\section{Coincident centres in the one-centre spin--orbit integral}

The spin--orbit integral of a semilocal core potential between two Gaussian functions reduces to a Gamma function when both Gaussians are centred on the core. We derive the integral for arbitrary centres, identify the steps that use the coincidence of the centres, and find the leading change in the integrals of a p shell that lies a distance $d$ from the core. The size of the change is then evaluated for a model of the 6p shell of Pb.

\subsection{The integral for arbitrary centres}

Put the origin at the core and write $\mathbf r=r\mathbf n$, with $\mathbf n$ a unit vector. Angular momenta are measured in units of $\hbar$, so that $\boldsymbol\ell=-\mathrm i\,\mathbf r\times\nabla$ and each component of the spin $\mathbf s$ has the eigenvalues $\pm1/2$. Let $S_{lm}(\mathbf n)$ be real orthonormal spherical harmonics. The projector $P_l=\sum_m|S_{lm}\rangle\langle S_{lm}|$ acts on $\mathbf n$ and leaves $r$ unchanged, so it commutes with any function of $r$. As the projector on a whole eigenspace of $\boldsymbol\ell^2$, it also commutes with $\boldsymbol\ell$.

A semilocal potential acts as a real radial function $U_l^\pm(r)$ on states with orbital quantum number $l$ and total angular momentum $j=l\pm1/2$. On these two sets of states $2\boldsymbol\ell\cdot\mathbf s$ has the eigenvalues $l$ and $-(l+1)$, and the potential can therefore be written
\begin{equation}
U=\sum_{l\ge0}\frac{(l+1)U_l^++lU_l^-}{2l+1}\,P_l+\sum_{l\ge1}W_l\,P_l\,\boldsymbol\ell\cdot\mathbf s\,P_l ,
\qquad W_l=\frac{2\,(U_l^+-U_l^-)}{2l+1}.
\end{equation}
The second sum is the spin--orbit operator, and we call its terms channels. Its matrix between spin orbitals is made up of the spin matrices $s_k$ and the spatial integrals
\begin{equation}
M_k^{(l)}=\langle\chi_a|W_lP_l\,\ell_kP_l|\chi_b\rangle ,\qquad k=x,y,z .
\end{equation}
The operator in this integral is Hermitian and is $\mathrm i$ times a real operator. For real functions $M_k^{(l)}$ is thus purely imaginary, and exchanging the two functions changes its sign.

Let $\chi_a$ be a real polynomial in $\mathbf r-\mathbf A$ multiplied by $\exp(-a|\mathbf r-\mathbf A|^2)$, and let $\chi_b$ be a function of the same kind with exponent $b$ and centre $\mathbf B$. Ordered in powers of $r$, the polynomial of $\chi_a$ is $\sum_t r^tQ_t(\mathbf n)$, where $Q_t$ has degree $t$ in the components of $\mathbf n$ and its coefficients depend on $\mathbf A$. The Gaussian is $e^{-a(r^2+A^2)}e^{2a\mathbf A\cdot\mathbf r}$, and its angular dependence is given by
\begin{equation}\label{eq:expansion}
e^{2a\mathbf A\cdot\mathbf r}=4\pi\sum_{\lambda\mu}i_\lambda(2aAr)\,S_{\lambda\mu}(\hat{\mathbf A})\,S_{\lambda\mu}(\mathbf n).
\end{equation}
Here $\hat{\mathbf A}=\mathbf A/A$, and $i_\lambda(\xi)=\sqrt{\pi/2\xi}\,I_{\lambda+1/2}(\xi)$ is the modified spherical Bessel function. Integration over directions gives
\begin{equation}
\int S_{lm}\chi_a\,\mathrm d\Omega=e^{-a(r^2+A^2)}\sum_{t\lambda}r^t\,i_\lambda(2aAr)\,\Omega^A_{t\lambda}(lm),
\end{equation}
with the angular factors
\begin{equation}
\Omega^A_{t\lambda}(lm)=4\pi\sum_\mu S_{\lambda\mu}(\hat{\mathbf A})\int S_{lm}\,Q_t\,S_{\lambda\mu}\,\mathrm d\Omega .
\end{equation}
The product $S_{lm}Q_t$ contains harmonics of degree at most $l+t$, so the sum over $\lambda$ is finite. Projecting $\chi_b$ in the same way, we obtain
\begin{equation}\label{eq:general}
\begin{split}
M_k^{(l)}={}&e^{-aA^2-bB^2}\sum_{t\lambda}\sum_{t'\lambda'}\sum_{mm'}\Omega^A_{t\lambda}(lm)\,\langle S_{lm}|\ell_k|S_{lm'}\rangle\,\Omega^B_{t'\lambda'}(lm')\\
&\times\int_0^\infty r^{2+t+t'}\,W_l(r)\,e^{-(a+b)r^2}\,i_\lambda(2aAr)\,i_{\lambda'}(2bBr)\,\mathrm dr .
\end{split}
\end{equation}

\subsection{Where the coincidence of the centres enters}

From here on the functions are p Gaussians,
\begin{equation}
\chi_{au}=(x_u-A_u)\,e^{-a|\mathbf r-\mathbf A|^2},\qquad u=x,y,z,
\end{equation}
for which $Q_1=n_u$ and $Q_0=-A_u$. We regard $M_k^{(l)}$ as a matrix, with rows labelled by $\chi_{au}$ and columns by $\chi_{bv}$. In the basis $S_{1u}=\sqrt{3/4\pi}\,n_u$ the matrix of $\ell_k$ is
\begin{equation}
(L_k)_{uv}=-\mathrm i\,\varepsilon_{kuv},
\end{equation}
as follows from $\ell_z\,y=-\mathrm i\,x$ and its cyclic permutations.

The assumption $\mathbf A=\mathbf B=0$ is used three times in Eq.~\eqref{eq:general}. It sets the prefactor $e^{-aA^2-bB^2}$ equal to one. It removes $Q_0$, so that each function supplies a single power of $r$. Through $i_\lambda(0)=\delta_{\lambda0}$, it removes the Bessel functions from the radial integral. Each function is then a pure $l=1$ function about the core, every channel with $l\ne1$ gives zero, and
\begin{equation}\label{eq:onecentre}
M_k^{(1)}=\frac{4\pi}{3}\,R_1(4)\,L_k,\qquad
R_l(N)=\int_0^\infty r^N\,W_l(r)\,e^{-(a+b)r^2}\,\mathrm dr .
\end{equation}
We take $W_l$ to be a term $w_l\,r^qe^{-\gamma r^2}$, with integer $q\ge-2$ and $\gamma>0$, or a finite sum of such terms. For one term the substitution $\tau=pr^2$ gives the Gamma-function form
\begin{equation}\label{eq:gamma}
R_l(N)=\frac{w_l\,\Gamma\!\left(\tfrac{1}{2}(N+q+1)\right)}{2\,p^{(N+q+1)/2}},\qquad p=a+b+\gamma .
\end{equation}

\subsection{The $l=1$ channel with displaced functions}

We now drop the assumption, keeping the exponents and the functions $W_l$ fixed. The Bessel series converge everywhere, and the Gaussian factor makes the radial integrals converge uniformly for bounded $A$ and $B$, so the integrals can be expanded term by term in the displacements. Inversion through the core turns a p Gaussian at $\mathbf A$ into minus the same Gaussian at $-\mathbf A$ and leaves the operator unchanged. Hence $M_k^{(l)}(\mathbf A,\mathbf B)=M_k^{(l)}(-\mathbf A,-\mathbf B)$, and the expansion has no terms of odd total order. The first correction is sought at second order.

By Eq.~\eqref{eq:expansion}, the average over directions of $e^{\xi\hat{\mathbf A}\cdot\mathbf n}$ times a harmonic of degree $\lambda$ equals $i_\lambda(\xi)$ times that harmonic evaluated at $\hat{\mathbf A}$. The component $n_m$ has degree 1, and $n_un_m$ is the constant $\delta_{um}/3$ plus a harmonic of degree 2. Therefore
\begin{equation}
\begin{split}
\int n_m\,e^{\xi\hat{\mathbf A}\cdot\mathbf n}\,\frac{\mathrm d\Omega}{4\pi}&=i_1\,\hat A_m,\\
\int n_un_m\,e^{\xi\hat{\mathbf A}\cdot\mathbf n}\,\frac{\mathrm d\Omega}{4\pi}&=\tfrac{1}{3}(i_0-i_2)\,\delta_{um}+i_2\,\hat A_u\hat A_m ,
\end{split}
\end{equation}
where the Bessel functions have the argument $\xi=2aAr$. Write $P_1\chi_{au}=\sum_m g^a_{um}(r)\,n_m$, so that $g^a_{um}=(3/4\pi)\int n_m\chi_{au}\,\mathrm d\Omega$. The two averages give
\begin{equation}
g^a_{um}=g_\pi\,(\delta_{um}-\hat A_u\hat A_m)+g_\sigma\,\hat A_u\hat A_m ,
\end{equation}
with
\begin{equation}\label{eq:g}
\begin{split}
g_\pi&=e^{-a(r^2+A^2)}\,r\,(i_0-i_2),\\
g_\sigma&=e^{-a(r^2+A^2)}\,\bigl[r\,(i_0+2i_2)-3i_1A\bigr].
\end{split}
\end{equation}
The radial function $g_\pi$ belongs to a p function that points across its displacement, and $g_\sigma$ to one that points along it. In terms of the symmetric matrices $g^a$ and $g^b$, Eq.~\eqref{eq:general} becomes
\begin{equation}\label{eq:channel1}
M_k^{(1)}=\frac{4\pi}{3}\int_0^\infty r^2\,W_1(r)\;g^aL_k\,g^b\,\mathrm dr .
\end{equation}

Insert $i_0=1+\xi^2/6+O(\xi^4)$, $i_1=\xi/3+O(\xi^3)$ and $i_2=\xi^2/5!!+O(\xi^4)$. Each of the three uses of the assumption now leaves its own correction. The prefactor changes both radial functions by the fraction $-aA^2$. The term $Q_0$, which produced $-3i_1A$, changes $g_\sigma$ by the fraction $-2aA^2$. The Bessel functions that multiply $r$ change $g_\pi$ by the fraction $\frac{2}{5}a^2A^2r^2$ and $g_\sigma$ by $\frac{6}{5}a^2A^2r^2$. The sums contain one and the same function of $r$:
\begin{equation}
\begin{split}
g_\pi&=r\,e^{-ar^2}\bigl[1+f_a(r)A^2+O(A^4)\bigr],\\
g_\sigma&=r\,e^{-ar^2}\bigl[1+3f_a(r)A^2+O(A^4)\bigr],
\end{split}
\qquad f_a(r)=a\left(\tfrac{2}{5}ar^2-1\right).
\end{equation}
Define the matrix $(D_A)_{um}=A^2\delta_{um}+2A_uA_m$, and $D_B$ likewise. Through second order Eq.~\eqref{eq:channel1} gives
\begin{equation}\label{eq:second}
M_k^{(1)}=\frac{4\pi}{3}R_1(4)\,\bigl[L_k+\kappa_a\,D_AL_k+\kappa_b\,L_kD_B\bigr],
\end{equation}
where
\begin{equation}
\kappa_a=a\left[\frac{2a}{5}\,\frac{R_1(6)}{R_1(4)}-1\right]
\end{equation}
and $\kappa_b$ has $b$ in place of the two explicit factors $a$. The correction thus needs one further moment of $W_1$, which Eq.~\eqref{eq:gamma} supplies.

\subsection{The first correction for a displaced shell}

Consider one shell, with $b=a$ and $\mathbf A=\mathbf B=\mathbf d$, and choose the $z$ axis along $\mathbf d$. Multiplied by $C$, where $C^2=4a(2a/\pi)^{3/2}$, its three functions are orthonormal. Every imaginary antisymmetric matrix on these three functions is a real combination of $L_x$, $L_y$ and $L_z$. For the three matrices $M_k^{(l)}$ the coefficients form a tensor that is invariant under rotations about $z$ and under reflections in planes containing $z$. Such a tensor is diagonal, with equal $xx$ and $yy$ entries. Within the shell the spin--orbit operator is therefore
\begin{equation}\label{eq:H}
H_{\mathrm{SO}}=\zeta_\parallel L_zs_z+\zeta_\perp\,(L_xs_x+L_ys_y),
\end{equation}
with
\begin{equation}
\zeta_\parallel=\mathrm i\,C^2\sum_l\bigl(M_z^{(l)}\bigr)_{xy},\qquad
\zeta_\perp=\mathrm i\,C^2\sum_l\bigl(M_x^{(l)}\bigr)_{yz}.
\end{equation}
At $d=0$ both constants equal $\zeta_0=(4\pi/3)\,C^2R_1(4)$, which we take to be positive. Since $D_A=D_B=d^2\,\mathrm{diag}(1,1,3)$, Eq.~\eqref{eq:second} gives for the $l=1$ channel, with $\kappa=\kappa_a$ and through second order,
\begin{equation}\label{eq:zeta1}
\zeta_\parallel^{(1)}=\zeta_0\,(1+2\kappa d^2),\qquad
\zeta_\perp^{(1)}=\zeta_0\,(1+4\kappa d^2).
\end{equation}

The assumption also removed the other channels, and these must be restored to the same order. The displaced functions have the expansion
\begin{equation}
\chi_{au}=\bigl[x_u+d\,(2a\,z\,x_u-\delta_{uz})\bigr]e^{-ar^2}+O(d^2).
\end{equation}
Each further power of $d$ raises the degree of the polynomial by at most one. A component with $l\ge2$ is therefore of order $d^{\,l-1}$, and its channel contributes at order $d^{\,2l-2}$. The $l=0$ component is annihilated by $\boldsymbol\ell$. This leaves $l=2$ as the one additional channel at second order.

To first order in $d$, the $l=2$ components of the three functions are $2ad\,e^{-ar^2}$ times $xz$, $yz$ and $z^2-r^2/3$. The required relations are
\begin{equation}
\ell_z\,(yz)=-\mathrm i\,xz,\qquad
\ell_x\left(z^2-\tfrac{1}{3}r^2\right)=-2\mathrm i\,yz,\qquad
\int n_x^2n_z^2\,\mathrm d\Omega=\int n_y^2n_z^2\,\mathrm d\Omega=\frac{1}{5}\,\frac{4\pi}{3}.
\end{equation}
They give, at second order,
\begin{equation}\label{eq:zeta2}
\zeta_\parallel^{(2)}=\frac{1}{5}\,\frac{4\pi}{3}\,C^2\,(2ad)^2R_2(6)=\zeta_0\,\frac{4a^2}{5}\,\frac{R_2(6)}{R_1(4)}\,d^2,
\qquad \zeta_\perp^{(2)}=2\,\zeta_\parallel^{(2)} .
\end{equation}
In both channels the correction to $\zeta_\perp$ is twice the correction to $\zeta_\parallel$. Adding Eqs.~\eqref{eq:zeta1} and \eqref{eq:zeta2}, we find that the first correction is fixed by a single coefficient:
\begin{equation}\label{eq:result}
\begin{gathered}
\zeta_\parallel=\zeta_0\,(1+Kd^2)+O(d^4),\qquad
\zeta_\perp=\zeta_0\,(1+2Kd^2)+O(d^4),\\
K=-2a+\frac{4a^2}{5}\,\frac{R_1(6)+R_2(6)}{R_1(4)} .
\end{gathered}
\end{equation}
The premises are a rigid shell of p Gaussians with one exponent and real radial functions $W_l$ that stay centred on the core and do not depend on $d$.

For $W_l=w_l\,e^{-\gamma r^2}$ with a common $\gamma$, Eq.~\eqref{eq:gamma} gives $R_1(6)/R_1(4)=5/(2p)$ with $p=2a+\gamma$, and
\begin{equation}\label{eq:gaussian}
\zeta_0=w_1\left(\frac{2a}{p}\right)^{5/2},\qquad
\kappa=-\frac{a(a+\gamma)}{p},\qquad
K=2\kappa+\frac{2a^2}{p}\,\frac{w_2}{w_1}.
\end{equation}
Here $K$ is negative, and a small displacement weakens the coupling, if $w_2/w_1<1+\gamma/a$.

Equation~\eqref{eq:result} can be checked without projectors. If every $W_l$ equals $w_1e^{-\gamma r^2}$, the sum over channels is the local operator $w_1e^{-\gamma r^2}\ell_k$. Direct differentiation gives $\ell_z\chi_{ay}=-\mathrm i\chi_{ax}$ and $\ell_x\chi_{az}=-\mathrm i\,[1+2ad(z-d)]\chi_{ay}$. The product of the three Gaussians in the integrand is a Gaussian centred at $z=2ad/p$ with the prefactor $e^{-2a\gamma d^2/p}$, so that
\begin{equation}
\zeta_\parallel=\zeta_0\,e^{-2a\gamma d^2/p},\qquad
\zeta_\perp=\zeta_0\left(1-\frac{2a\gamma d^2}{p}\right)e^{-2a\gamma d^2/p}.
\end{equation}
Expansion reproduces Eq.~\eqref{eq:result} with $K=-2a\gamma/p$, which is the value of Eq.~\eqref{eq:gaussian} at $w_2=w_1$.

\subsection{Effect on the spin--orbit levels}

The operator \eqref{eq:H} commutes with $L_z+s_z$, whose eigenvalues we call $m_j$. The two states with $m_j=\pm3/2$ have the energy $E_{3/2}=\zeta_\parallel/2$. For each of $m_j=\pm1/2$ there is a two-dimensional block with diagonal entries $-\zeta_\parallel/2$ and $0$ and off-diagonal entries of modulus $|\zeta_\perp|/\sqrt2$. Its eigenvalues are
\begin{equation}
E_\pm=-\frac{\zeta_\parallel}{4}\pm\sqrt{\frac{\zeta_\parallel^2}{16}+\frac{\zeta_\perp^2}{2}} .
\end{equation}
Through second order in $d$ the three doubly degenerate eigenvalues of $H_{\mathrm{SO}}$ are
\begin{equation}
E_{3/2}=\zeta_0\left(\tfrac{1}{2}+\tfrac{1}{2}Kd^2\right),\qquad
E_+=\zeta_0\left(\tfrac{1}{2}+\tfrac{7}{6}Kd^2\right),\qquad
E_-=-\zeta_0\left(1+\tfrac{5}{3}Kd^2\right).
\end{equation}
At $d=0$ they form the $j=3/2$ quartet and the $j=1/2$ doublet, separated by $\Delta_0=3\zeta_0/2$. The displacement changes the interval $\Delta$ between the doublet and the mean of the quartet, and it splits the quartet:
\begin{equation}\label{eq:levels}
\Delta=\Delta_0\left(1+\tfrac{5}{3}Kd^2\right),\qquad
E_{3/2}-E_+=-\tfrac{2}{3}\,\zeta_0Kd^2 .
\end{equation}
To this order $\Delta=3\bar\zeta/2$, where $\bar\zeta=(\zeta_\parallel+2\zeta_\perp)/3$ is the coupling constant averaged over the directions of $\mathbf d$.

\subsection{The $l=1$ channel to all orders}

For $W_1=w_1e^{-\gamma r^2}$ the $l=1$ channel can be summed, which provides a measure of the terms omitted from Eq.~\eqref{eq:zeta1}. The recurrence relations $i_0-i_2=3i_1/\xi$ and $i_0+2i_2=3i_1'$ turn Eq.~\eqref{eq:g} into
\begin{equation}
g_\pi(r;A)=\frac{3}{2aA}\,e^{-a(r^2+A^2)}\,i_1(2aAr),\qquad
g_\sigma=\frac{\partial(Ag_\pi)}{\partial A}.
\end{equation}
Weber's second exponential integral, valid for $p>0$, reads
\begin{equation}
\int_0^\infty r^2e^{-pr^2}\,i_1(\alpha r)\,i_1(\beta r)\,\mathrm dr
=\frac{\sqrt\pi}{4p^{3/2}}\,e^{(\alpha^2+\beta^2)/4p}\;i_1\!\left(\frac{\alpha\beta}{2p}\right).
\end{equation}
With $\eta=2a^2/p$ and $h(\xi)=3i_1(\xi)/\xi$ it yields
\begin{equation}
F(A,B)\equiv\frac{1}{R_1(4)}\int_0^\infty r^2W_1\,g_\pi(r;A)\,g_\pi(r;B)\,\mathrm dr=e^{\kappa(A^2+B^2)}\,h(\eta AB).
\end{equation}
The constant $\zeta_\parallel^{(1)}$ couples two $\pi$ functions and equals $\zeta_0F(d,d)$. The constant $\zeta_\perp^{(1)}$ couples a $\pi$ function to the $\sigma$ function and equals $\zeta_0\,\partial(BF)/\partial B$ at $A=B=d$. Using $\xi h'(\xi)=3i_2(\xi)$, we obtain
\begin{equation}\label{eq:allorders}
\begin{split}
\zeta_\parallel^{(1)}&=\zeta_0\,e^{2\kappa d^2}\,h(\eta d^2),\\
\zeta_\perp^{(1)}&=\zeta_0\,e^{2\kappa d^2}\bigl[(1+2\kappa d^2)\,h(\eta d^2)+3\,i_2(\eta d^2)\bigr].
\end{split}
\end{equation}
Since $h(\xi)=1+O(\xi^2)$ and $i_2(\xi)=O(\xi^2)$, these expressions reduce to Eq.~\eqref{eq:zeta1} at small $d$. Both $|\kappa|$ and $\eta$ are less than $a$, so $ad^2\ll1$ is a sufficient condition for the expansion in this channel.

\subsection{Size of the correction for a model 6p shell of Pb}

Represent the 6p pseudo-orbital of Pb by one nodeless p Gaussian with the assumed exponent $a=0.5$~\AA$^{-2}$. For the spin--orbit potential take $W_l=w_le^{-\gamma r^2}$, with the assumed values $\gamma=4$~\AA$^{-2}$, $w_1=50$~eV and $w_2=10$~eV, and no higher channels. The numbers that follow belong to this model.

Equation~\eqref{eq:gaussian} gives the one-centre integral $\zeta_0=0.894$~eV and the interval $\Delta_0=1.34$~eV. The $l=1$ channel contributes $-0.900$~\AA$^{-2}$ to $K$ and the $l=2$ channel contributes $0.020$~\AA$^{-2}$, so that $K=-0.880$~\AA$^{-2}$. By Eq.~\eqref{eq:levels}, the interval falls by 1\% at a displacement of 0.0826~\AA.

The integrals depend on the position of the shell relative to the core, so a shell that moves with the core has $d=0$ and needs no correction. To obtain a nonzero $d$, let the shell be held at a lattice site of fcc Pb while the core vibrates about that site. We evaluate the integrals at each fixed position of the core and average over the positions, treating the lattice as a harmonic Debye solid. The vector $\mathbf d$ then has an isotropic Gaussian distribution. An oscillator of mass $m$ and frequency $\omega$ has the mean-square displacement $(\hbar/2m\omega)\coth(\hbar\omega/2k_BT)$. Weighting this with the Debye spectrum $3\omega^2/\omega_D^3$, where $\hbar\omega_D=k_B\Theta$, and adding the three directions gives
\begin{equation}\label{eq:debye}
\langle d^2\rangle=\frac{9\hbar^2}{2mk_B\Theta}\int_0^1\tau\coth\!\left(\frac{\Theta\tau}{2T}\right)\mathrm d\tau ,
\end{equation}
where the integral equals $1/2$ at $T=0$. We use $m=207.2$~amu and the compiled Debye temperature of fcc Pb, $\Theta=105$~K (listed by Wikipedia).

At second order the relative change of $\langle\bar\zeta\rangle$ is $\frac{5}{3}K\langle d^2\rangle$, of which $\frac{5}{3}(2\kappa)\langle d^2\rangle$ comes from the $l=1$ channel. The table lists the contributions of the two channels as percentages of $\zeta_0$. The column marked ``all orders'' is the average of Eq.~\eqref{eq:allorders} over the Gaussian distribution of $\mathbf d$. The last column is the second-order change of the interval from both channels.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ & $\langle d^2\rangle^{1/2}$ & $l=1$, order $d^2$ & $l=1$, all orders & $l=2$, order $d^2$ & $\langle\Delta\rangle-\Delta_0$\\
(K) & (\AA) & (\%) & (\%) & (\%) & (meV)\\
\hline
0 & $0.0708$ & $-0.753$ & $-0.749$ & $0.0167$ & $-9.87$\\
100 & $0.140$ & $-2.95$ & $-2.89$ & $0.0656$ & $-38.7$\\
300 & $0.240$ & $-8.63$ & $-8.13$ & $0.192$ & $-113$\\
\hline
\end{tabular}
\end{center}

At 300~K the expansion parameter is $a\langle d^2\rangle=0.0288$, and the higher orders reduce the magnitude of the $l=1$ correction by 5.8\% of its second-order value. The $l=2$ term has the opposite sign to the second-order $l=1$ term and is 2.2\% of it in magnitude, independently of temperature. At second order, Eq.~\eqref{eq:levels}, the mean splitting of the quartet by $H_{\mathrm{SO}}$ at 300~K is 30.2~meV.

Compared with the all-orders constants $\zeta_\parallel^{(1)}$ and $\zeta_\perp^{(1)}$ of Eq.~\eqref{eq:allorders}, their second-order forms, Eq.~\eqref{eq:zeta1}, overstate the weakening of the coupling, as the figure shows against $d$ for $a=0.5$~\AA$^{-2}$ and $\gamma=4$~\AA$^{-2}$. At small $d$ the constant $\zeta_\perp^{(1)}$ falls twice as fast as $\zeta_\parallel^{(1)}$, and the expansion stays close to the full result up to the root-mean-square displacement at 300~K, where $\zeta_\perp^{(1)}$ has dropped by 10.0\%, against 10.4\% at second order. The curves separate at larger displacements, which lie in the tail of the thermal distribution.

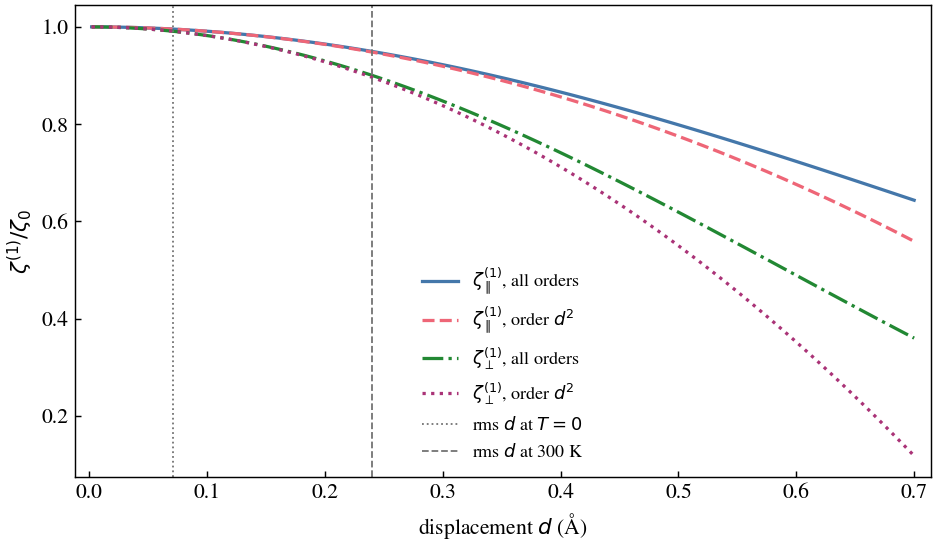

For a single Gaussian $W_1=w_1e^{-\gamma r^2}$, the relative correction in the $l=1$ channel does not contain $w_1$, and Eq.~\eqref{eq:gaussian} gives $\kappa+a=a^2/p>0$ and $\kappa+a/2=-a\gamma/(2p)<0$. For every $\gamma>0$ the second-order reduction of $\langle\bar\zeta\rangle$ in this channel therefore lies between $\frac{5}{3}a\langle d^2\rangle$ and twice this value, that is, between 4.79\% and 9.59\% at 300~K. With the assumed potential and both channels included, the first correction lowers the direction-averaged 6p integral of the model below its Gamma-function value by 0.74\% at $T=0$ and by 8.4\% at 300~K.